# The field beside a row of dipoles

Take an endless straight row of equal point dipoles in vacuum, spaced $a$ apart and lying head to tail. Stand at a distance $y$ from the row, directly beside one of them. The summed field there points against the dipoles, and the black curve shows how its strength changes as you move away.

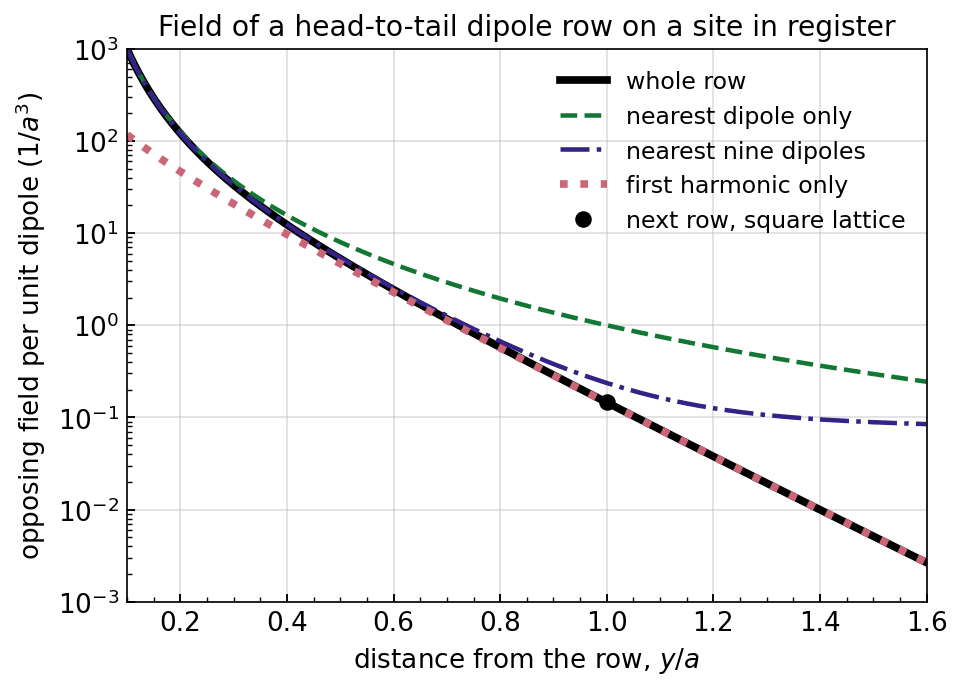

**Step 1: one dipole.** With lengths in units of $a$, a dipole $n$ places along the row contributes an opposing field

$$\frac{y^2-2n^2}{(y^2+n^2)^{5/2}}.$$

The one beside you ($n=0$) gives $1/y^3$, the green curve. Close to the row it outweighs all the others, so green and black merge at the left.

**Step 2: the others.** Wherever $2n^2>y^2$, the contribution changes sign and cancels part of the nearest dipole's field. Black therefore drops below green. Follow the dash-dotted curve to see how much the distant dipoles matter: with only nine dipoles, it levels off towards the right. The missing ones would each have subtracted about $2/n^3$, an amount that hardly depends on $y$ while $y$ is much smaller than $n$.

**Step 3: why the cancellation is so thorough.** Smear the dipoles evenly along the row. Each head then meets the next tail, no net charge remains, and the field vanishes. Only the lumpiness of the row can act on you, and it repeats with period $a$.

Write that lumpiness as waves along the row, with wavenumbers $2\pi m/a$ for $m=1,2,3,\dots$ In empty space the potential $V$ obeys $\nabla^2V=0$, so a wave that oscillates along the row must decay away from it. The faster it oscillates, the faster it decays. Near the row many waves are needed, and the dotted curve, which keeps only $m=1$, is far too low. Find where it joins the black curve: from there outward, one wave is practically the whole field.

**Step 4: go beyond the axis.** Well away from the row, that surviving wave follows

$$\text{field}\propto\frac{e^{-2\pi y/a}}{\sqrt{y/a}}.$$

The exponential makes the line almost straight on this logarithmic scale. The square root comes from spreading around a line.

Now estimate the field at $y=2a$, where the second row away sits in a square lattice. Read the black curve at $y=1.4a$, then multiply by

$$e^{-2\pi(0.6)}\sqrt{\frac{1.4}{2}}\approx0.023\times0.84\approx0.019.$$

You should get about $2\times10^{-4}/a^3$. Compare that with the black dot, which marks the adjacent row: doubling the distance has weakened the field by a factor of several hundred. A single dipole's field would have fallen by only $2^3=8$. In a square lattice built from these endless head-to-tail rows, almost all the field that a row feels from the others therefore comes from the adjacent row on each side.